\section*{The floating-gate interference ratio}

I want the shift $\Delta V_v$ of the threshold voltage of one flash cell, the victim, when a neighbour, the aggressor, is programmed by $\Delta V_a$. Each cell has a floating gate between a channel and a control gate. The control gates of one row form a word line, and cells on successive word lines form a string, which runs in the bit-line direction. I work from four premises.

\begin{enumerate}
\item Floating gates, word lines and channels are conductors coupled by constant positive capacitances. A floating gate has the capacitance $C_c$ to its own word line, $C_{ox}$ to its own channel, a parasitic capacitance to each nearest floating gate, and no others. Their sum, parasitic terms included, is $C_{\rm tot}$.
\item To read a cell I sweep the voltage $U$ of its word line. The other word lines and all channels stay at potentials that depend neither on $U$ nor on the stored charges.
\item The threshold $V$ of a cell is the value of $U$ at which its floating-gate potential $\psi$ reaches a fixed value $\psi_0$.
\item Programming a cell changes the charge $Q$ on its floating gate and on no other. Reading changes no charge.
\end{enumerate}

Charges are signed, so adding electrons makes $\Delta Q<0$, and $\Delta$ means the value after programming minus the value before. With $\phi_i$ the channel potential of cell $i$ and $C_{ij}$ the parasitic capacitance between floating gates $i$ and $j$, the stored charge is
\begin{equation}
Q_i=C_c(\psi_i-U_i)+C_{ox}(\psi_i-\phi_i)+\sum_j C_{ij}(\psi_i-\psi_j).
\end{equation}
The channel potentials drop out of the difference between two reads of the same cell:
\begin{equation}\label{bal}
C_{\rm tot}\Delta\psi_i-\sum_j C_{ij}\Delta\psi_j=\Delta Q_i+C_c\Delta U_i .
\end{equation}
To get a threshold shift I take both reads at threshold. Then $\Delta\psi=0$ for the cell being read, $\Delta U$ on its word line equals its threshold shift, and $\Delta U=0$ on the other word lines. Writing $C_x$ for the parasitic capacitance between victim and aggressor, I define the control-gate coupling ratio $\alpha$ and the parasitic ratio $\gamma$:
\begin{equation}
\alpha=\frac{C_c}{C_{\rm tot}},\qquad \gamma=\frac{C_x}{C_{\rm tot}}.
\end{equation}

\subsection*{Problem 1. One floating gate}

A floating gate has one neighbour, whose potential $\psi_a$ I prescribe. Find the threshold shifts caused by a stored charge and by a change of $\psi_a$, and combine them into an estimate of the interference.

\paragraph{Solution.} Dividing \eqref{bal} by $C_{\rm tot}$ gives
\begin{equation}
\Delta\psi=\frac{\Delta Q}{C_{\rm tot}}+\alpha\,\Delta U+\gamma\,\Delta\psi_a .
\end{equation}
At threshold I put $\Delta\psi=0$ and $\Delta U=\Delta V$, so that
\begin{equation}
\Delta V=-\frac{\Delta Q}{C_c}-\frac{\gamma}{\alpha}\,\Delta\psi_a .
\end{equation}
Electrons raise the threshold, and so does a fall in the neighbour's potential. At fixed $U$ and $\psi_a$, the charge that raises the threshold by $\Delta V$ changes the gate's own potential by $\Delta Q/C_{\rm tot}=-\alpha\Delta V$.

For two identical cells I can now follow the signal in three steps. Programming moves the aggressor's floating gate by $-\alpha\Delta V_a$. The fraction $\gamma$ of this reaches the victim's floating gate. The victim's word line acts with the efficiency $\alpha$ and must rise by $\gamma\alpha\Delta V_a/\alpha=\gamma\Delta V_a$ to undo it. Each step here holds the other gate's potential prescribed, so I next solve the equations with both gates floating.

\subsection*{Problem 2. Two cells in one string}

Two cells lie on different word lines and have no other neighbours. Their capacitances may differ, and I mark them with $v$ and $a$. The aggressor receives the charge $\Delta Q_a$. Find $\Delta V_v/\Delta V_a$ and the condition under which the coupling ratio cancels.

\paragraph{Solution.} When I read the victim, $\Delta\psi_v=0$, $\Delta U_v=\Delta V_v$ and $\Delta U_a=0$. Equation \eqref{bal} for the two gates becomes
\begin{equation}
-C_x\Delta\psi_a=C_{c,v}\Delta V_v,\qquad C_{{\rm tot},a}\Delta\psi_a=\Delta Q_a ,
\end{equation}
and eliminating $\Delta\psi_a$ gives
\begin{equation}
\Delta V_v=-\frac{C_x\,\Delta Q_a}{C_{c,v}\,C_{{\rm tot},a}}.
\end{equation}
When I read the aggressor, $\Delta\psi_a=0$ and $\Delta U_v=0$. The victim's equation reduces to $C_{{\rm tot},v}\Delta\psi_v=0$, so its gate stays where it was, and the aggressor's equation gives $\Delta V_a=-\Delta Q_a/C_{c,a}$. The quotient is
\begin{equation}
\frac{\Delta V_v}{\Delta V_a}=\frac{C_x\,C_{c,a}}{C_{{\rm tot},a}\,C_{c,v}}=\frac{\alpha_a}{\alpha_v}\,\frac{C_x}{C_{{\rm tot},v}}.
\end{equation}
The coupling ratios cancel when they are equal. For identical cells the quotient is $\gamma$, and I have made no expansion in $C_x$ to get it. From here on all cells are identical.

\subsection*{Problem 3. Two cells on one word line}

Repeat the calculation for two cells that share their word line and have no other neighbours.

\paragraph{Solution.} The sweep now drives both floating gates. For the read of the victim, $\Delta\psi_v=0$ and $\Delta U_v=\Delta U_a=\Delta V_v$, so
\begin{equation}
-C_x\Delta\psi_a=C_c\Delta V_v,\qquad C_{\rm tot}\Delta\psi_a=\Delta Q_a+C_c\Delta V_v .
\end{equation}
For the read of the aggressor, $\Delta\psi_a=0$ and both control gates change by $\Delta V_a$, so
\begin{equation}
C_{\rm tot}\Delta\psi_v=C_c\Delta V_a,\qquad -C_x\Delta\psi_v=\Delta Q_a+C_c\Delta V_a .
\end{equation}
I eliminate the floating potential from each pair and find
\begin{equation}
\Delta V_v=-\frac{\gamma\,\Delta Q_a}{(1+\gamma)C_c},\qquad \Delta V_a=-\frac{\Delta Q_a}{(1+\gamma)C_c}.
\end{equation}
The factor $1+\gamma$ arises because the word line reaches the gate being read both directly and through the other floating gate. It reduces both shifts alike, and their quotient is again $\gamma$.

\subsection*{Problem 4. An unbounded array}

The cells fill a rectangular lattice. Each has two neighbours in its string, with $C_x=C_B$, and two on its word line, with $C_x=C_W$, so that $C_{\rm tot}=C_c+C_{ox}+2C_B+2C_W$. Find the interference ratio $r_{va}=\Delta V_v/\Delta V_a$ for any two cells, taking the potentials to be bounded.

\paragraph{Solution.} I introduce
\begin{equation}
\gamma_B=\frac{C_B}{C_{\rm tot}},\qquad \gamma_W=\frac{C_W}{C_{\rm tot}},\qquad \sigma=2\gamma_B+2\gamma_W .
\end{equation}
Since $C_c$ and $C_{ox}$ are positive, $\sigma<1$. Let $\Gamma$ be the symmetric matrix with entries $C_{ij}/C_{\rm tot}$ and zero diagonal. With the changes collected into vectors, \eqref{bal} reads
\begin{equation}
(1-\Gamma)\,\Delta\psi=\frac{\Delta Q}{C_{\rm tot}}+\alpha\,\Delta U .
\end{equation}
The entries of $\Gamma$ are non-negative and each row sums to $\sigma$. Each row of $\Gamma^n$ therefore sums to $\sigma^n$, and the series
\begin{equation}\label{series}
G=\sum_{n=0}^{\infty}\Gamma^n=1+\Gamma G
\end{equation}
converges to an inverse of $1-\Gamma$. The bounded solution is unique, because the difference $x$ of two such solutions obeys $x=\Gamma x$, hence $\sup|x|\le\sigma\sup|x|$, and vanishes.

Now I put $\Delta Q_a$ on cell $a$ and read cell $i$, which may be $a$ itself. The condition $\Delta\psi_i=0$ is
\begin{equation}
0=\frac{G_{ia}\Delta Q_a}{C_{\rm tot}}+\alpha S\,\Delta V_i,\qquad S=\sum_{j}G_{ij},
\end{equation}
where $j$ runs over the word line of cell $i$. By translation symmetry $S$ is the same for every cell, and so is the diagonal entry $G_0=G_{aa}$. The threshold shift is
\begin{equation}\label{shift}
\Delta V_i=-\frac{G_{ia}\,\Delta Q_a}{C_c\,S}.
\end{equation}
Taking $i=v$ and $i=a$ and dividing, I get
\begin{equation}\label{ratio}
r_{va}=\frac{G_{va}}{G_0}.
\end{equation}
Both $C_c$ and $S$ have cancelled, and $G$ is built from $\gamma_B$ and $\gamma_W$ alone. If I trade $C_c$ against $C_{ox}$ at fixed sum, I change $\alpha$ and the charge needed for a given threshold shift, but I leave every interference ratio as it was.

\subsection*{Problem 5. The first-order ratio and its remainder}

Expand \eqref{ratio} in the parasitic capacitances, and bound what the first order leaves out for a nearest neighbour.

\paragraph{Solution.} The entry $(\Gamma^n)_{va}$ is a sum over all walks of $n$ steps between $a$ and $v$. A walk carries a factor $\gamma_B$ for each step along a string and $\gamma_W$ for each step along a word line. A closed walk has an even number of steps, and a walk between nearest neighbours has an odd number.

The closed walks of two steps go to one of the four neighbours and back, so
\begin{equation}\label{gzero}
G_0=1+2\gamma_B^2+2\gamma_W^2+O(\sigma^4).
\end{equation}
For the neighbour in the string there is one walk of a single step. A walk of three steps consists either of two steps forward and one back, in three possible orders, or of one step forward and two opposite steps along the word line, in six possible orders. Thus
\begin{equation}
G_{va}=\gamma_B+3\gamma_B^3+6\gamma_B\gamma_W^2+O(\sigma^5).
\end{equation}
I divide by \eqref{gzero}, and exchange the two directions for the neighbour on the word line:
\begin{equation}\label{third}
\begin{aligned}
r_B&=\gamma_B\,(1+\gamma_B^2+4\gamma_W^2)+O(\sigma^5),\\
r_W&=\gamma_W\,(1+\gamma_W^2+4\gamma_B^2)+O(\sigma^5).
\end{aligned}
\end{equation}
More distant cells need at least two steps and have no first-order term. Two walks of two steps reach a diagonal neighbour, giving the leading ratio $2\gamma_B\gamma_W$. One such walk reaches the second cell along the string, giving $\gamma_B^2$.

For the bound, let $\gamma$ stand for whichever of $\gamma_B$ and $\gamma_W$ joins the pair. The $va$ entry of $G=1+\Gamma G$ is a sum of non-negative terms, one of which is $\gamma G_0$, so $r_{va}\ge\gamma$. On the other side $G_0\ge1$, and the walks of $n$ steps contribute at most $\sigma^n$ to $G_{va}$. Summing over odd $n\ge3$ gives
\begin{equation}\label{bound}
0\le r_{va}-\gamma\le\frac{\sigma^3}{1-\sigma^2}.
\end{equation}
Under the four premises, and for identical cells, I have thus found to first order in the parasitic capacitance
\begin{equation}\label{main}
\boxed{\Delta V_v=\frac{C_x}{C_{\rm tot}}\,\Delta V_a}
\end{equation}
for a nearest neighbour. The coupling ratio does not appear. The absence of a second-order correction depends on counting the parasitic terms in $C_{\rm tot}$, since the quotient $C_x/(C_c+C_{ox})=\gamma/(1-\sigma)$ differs from $\gamma$ at second order.

\subsection*{Problem 6. A whole word line as aggressor}

Every cell of one word line receives the same charge $\Delta Q$. Find $S$ in closed form, and the threshold shift on each word line.

\paragraph{Solution.} I number the word lines by $m$, put cell $a$ on line $0$, and call $g_m$ the sum of $G_{ja}$ over the cells $j$ of line $m$. Since $G$ is symmetric, $g_0=S$. Summing $G=1+\Gamma G$ over line $m$ gives
\begin{equation}
(1-2\gamma_W)\,g_m-\gamma_B\,(g_{m-1}+g_{m+1})=\delta_{m0}.
\end{equation}
I try $g_m=S\lambda^{|m|}$. For $m\ne0$ this requires
\begin{equation}
\gamma_B\lambda^2-(1-2\gamma_W)\lambda+\gamma_B=0 .
\end{equation}
The roots are real and positive because $\sigma<1$, and their product is $1$. A bounded solution needs the smaller one. The equation at $m=0$ then reads $S(1-2\gamma_W-2\gamma_B\lambda)=1$. With $R=\sqrt{(1-2\gamma_W)^2-4\gamma_B^2}$, the results are
\begin{equation}\label{line}
\lambda=\frac{2\gamma_B}{1-2\gamma_W+R},\qquad S=\frac1R .
\end{equation}
Adding \eqref{shift} over the programmed cells, I find the shift $-\lambda^{|m|}\Delta Q/C_c$ on line $m$. The programmed line moves by $-\Delta Q/C_c$ and the adjacent line by $\lambda$ times as much. The expansion $\lambda=\gamma_B+2\gamma_B\gamma_W+O(\sigma^3)$ shows that \eqref{main} holds to first order for a whole line as well.

\subsection*{Problem 7. Many aggressors and the gap between levels}

I take the word lines to be programmed in order, and on each line the even cells before the odd ones. At the end of its own step a programmed cell has a threshold between one of the target levels and that level plus $w$, whatever charges are present by then. Adjacent levels are $p$ apart. Find the largest later shift of a cell and the gap that remains between levels.

\paragraph{Solution.} I measure the charge added to cell $a$ by the shift it causes in that cell's own threshold, $u_a=-G_0\Delta Q_a/(C_cS)$, and allow $0\le u_a\le u_{\max}$. The equations are linear, so
\begin{equation}
\Delta V_v=\sum_a r_{va}\,u_a ,
\end{equation}
where the sum runs over the cells programmed after the victim. No ratio is negative. The shift therefore ranges from zero to the value $\delta_{\max}$ reached when every later cell has $u_a=u_{\max}$.

An odd cell is followed by all later word lines. An even cell is followed by these and by the odd cells of its own line, so it is the worst case. Its later aggressors include one nearest neighbour in the string and two on the word line, and \eqref{main} gives the first-order value
\begin{equation}\label{first}
\delta_1=(\gamma_B+2\gamma_W)\,u_{\max}.
\end{equation}
By \eqref{bound}, and because the other ratios are non-negative, $\delta_{\max}\ge\delta_1$.

For the full sum I use Problem 6. The later lines contribute $\sum_{m\ge1}g_m=S\lambda/(1-\lambda)$ to the sum of $G_{va}$. A walk from the victim that ends on its own line ends on an odd cell when its number of steps along the word line is odd. Those walks make up the part of $S$ that is odd in $\gamma_W$. Writing $S_-$ for $S$ with the sign of $\gamma_W$ reversed, I obtain
\begin{equation}\label{full}
\delta_{\max}=\frac{u_{\max}}{G_0}\left[\frac{S\lambda}{1-\lambda}+\frac{S-S_-}{2}\right].
\end{equation}
The lower edge of each band of thresholds stays in place and the upper edge rises by $\delta_{\max}$. The gap between adjacent bands shrinks from $p-w$ to $p-w-\delta_{\max}$.

\subsection*{Problem 8. Capacitances of a 120 nm planar NAND cell}

I model a planar NAND array with oxide between the floating gates. The gate length, the gate width and both gaps between gates equal $F=120$ nm. I assume a floating-gate height $h=100$ nm and a tunnel oxide of thickness $t_{ox}=8$ nm. The control gate lies behind an oxide of assumed thickness $t_c=15$ nm. It covers the top of the floating gate and reaches down the two side faces that look along the word line to an assumed depth $d=60$ nm. All dielectrics are one model oxide of permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, with an assumed $\varepsilon_r=4$. Find the capacitances and ratios, taking each capacitance to be that of parallel plates with the facing area.

\paragraph{Solution.} The control gate fits between adjacent floating gates because $F>2t_c$. It faces the area $F(F+2d)$, and the channel faces the area $F^2$. Neighbours in a string face each other over the area $Fh$ across the gap $F$. On a word line the control gate screens the upper part of the side faces and leaves the area $F(h-d)$. Hence
\begin{equation}
C_{ox}=\frac{\varepsilon F^2}{t_{ox}},\quad C_c=\frac{\varepsilon F(F+2d)}{t_c},\quad C_B=\varepsilon h,\quad C_W=\varepsilon(h-d).
\end{equation}
I write $C_{\rm tot}=\varepsilon\ell$, which defines the length
\begin{equation}\label{ell}
\ell=\frac{F^2}{t_{ox}}+\frac{F(F+2d)}{t_c}+4h-2d .
\end{equation}
The permittivity then cancels from the ratios:
\begin{equation}
\gamma_B=\frac{h}{\ell},\qquad \gamma_W=\frac{h-d}{\ell}.
\end{equation}
For this model cell $C_{ox}=63.8$ aF, $C_c=68.0$ aF, $C_B=3.54$ aF and $C_W=1.42$ aF, which gives $C_{\rm tot}=142$ aF. The ratios are $\alpha=0.480$, $\gamma_B=0.0250$ and $\gamma_W=0.0100$, and the expansion parameter is $\sigma=0.0700$.

\subsection*{Problem 9. Interference in the 120 nm array}

For the cell of Problem 8 I assume $u_{\max}=4$ V, a band width $w=0.3$ V and a level spacing $p=0.8$ V. Find (a) the shift caused by one aggressor programmed by $\Delta V_a=u_{\max}$, (b) the largest accumulated shift and the remaining gap, and (c) the value of $F$ at which the first-order shift would close the gap, with all other parameters fixed.

\paragraph{Solution.} (a) Equation \eqref{line} gives $S=1.0217$, and \eqref{gzero}, which I keep through second order, gives $G_0=1.0014$. By \eqref{shift} the aggressor takes up $C_cS\,\Delta V_a/(eG_0)=1732$ electrons, with $e$ the elementary charge.

In the three steps of Problem 1, its floating gate falls by 1.92 V, the floating gate of its neighbour in the string falls by 48 mV, and that neighbour's word line must rise by this amount divided by $\alpha$. The first-order result \eqref{main} is
\begin{equation}
\Delta V_v=\begin{cases}
100\ \text{mV} & \text{in the string},\\
40\ \text{mV} & \text{on the word line}.
\end{cases}
\end{equation}
The third-order terms of \eqref{third} raise these values by 0.10\% and 0.26\%, and \eqref{bound} limits the whole remainder to 1.38 mV in either direction. At leading order a diagonal neighbour shifts by 2.0 mV and the second cell along the string by 2.5 mV.

(b) Equation \eqref{first} gives $\delta_1=180$ mV. With $\lambda=0.0255$ and $S_-=0.9816$, the full sum \eqref{full} is $\delta_{\max}=187$ mV. The first-order terms of the three nearest aggressors thus supply 96.2\% of the worst shift. The gap between adjacent bands falls from 500 mV to 313 mV.

(c) When $F$ shrinks, $C_B$ and $C_W$ stay constant, because facing area and gap shrink in proportion, while $C_{\rm tot}$ falls. The shift $\delta_1=(3h-2d)u_{\max}/\ell$ therefore grows. Setting it equal to $p-w$ and using \eqref{ell}, I get $k_2F^2+k_1F=k_0$ with
\begin{equation}
k_2=\frac1{t_{ox}}+\frac1{t_c},\quad k_1=\frac{2d}{t_c},\quad k_0=\frac{(3h-2d)\,u_{\max}}{p-w}-4h+2d .
\end{equation}
The positive root is
\begin{equation}
F_*=\frac{\sqrt{k_1^2+4k_2k_0}-k_1}{2k_2}=59.7\ \text{nm}.
\end{equation}
It exceeds $2t_c$, so the geometry still applies there. Since $\delta_{\max}\ge\delta_1$, the full shift closes the gap at $F_*$ too.

The accumulated shift climbs ever more steeply as the cell shrinks: $\delta_1$ reaches the initial gap $p-w=500$ mV at $F_*$, and $\delta_{\max}$, which pulls away from it, gets there at a somewhat larger size. I plot both against $F$, with $G_0$ kept through second order and with $u_{\max}=4$ V and the lengths $h$, $d$, $t_{ox}$ and $t_c$ of Problem 8 held fixed. The first-order shift $\gamma_B u_{\max}$ from a single neighbour in the string stays below the gap over the whole range shown.

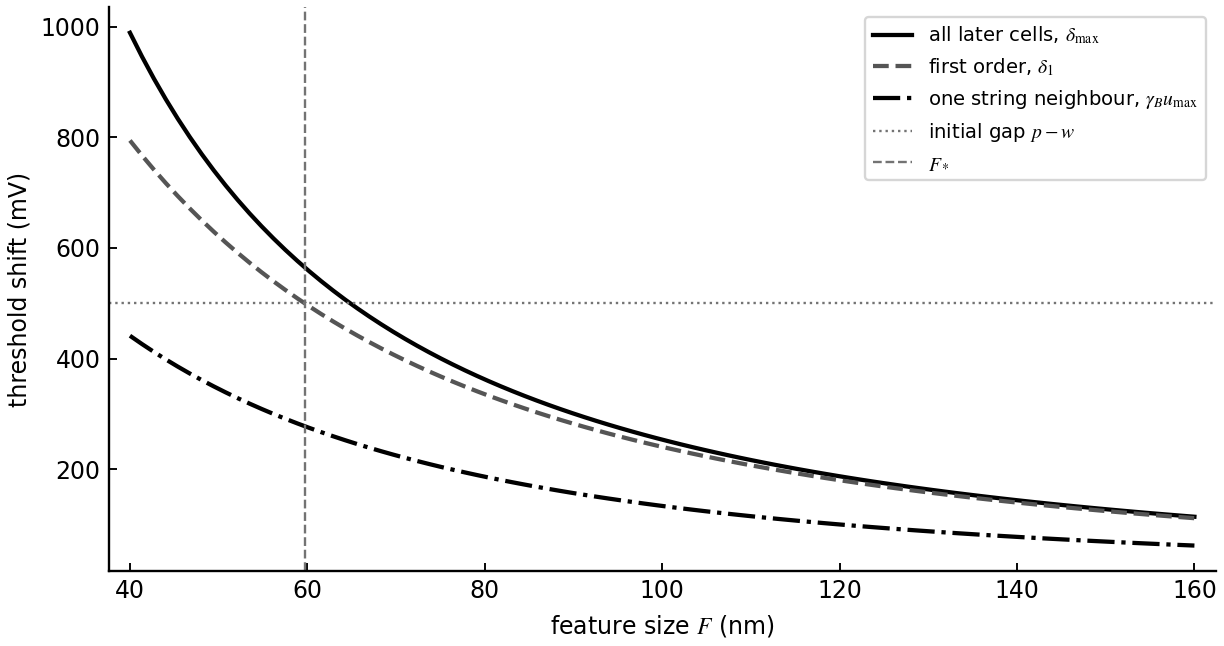

The 120 nm model cell lies a factor 2.0 above this size. To first order it passes 2.50\% of a programming shift to each neighbour in its string and 1\% to each neighbour on its word line, and with all later cells counted it keeps 313 mV between adjacent levels.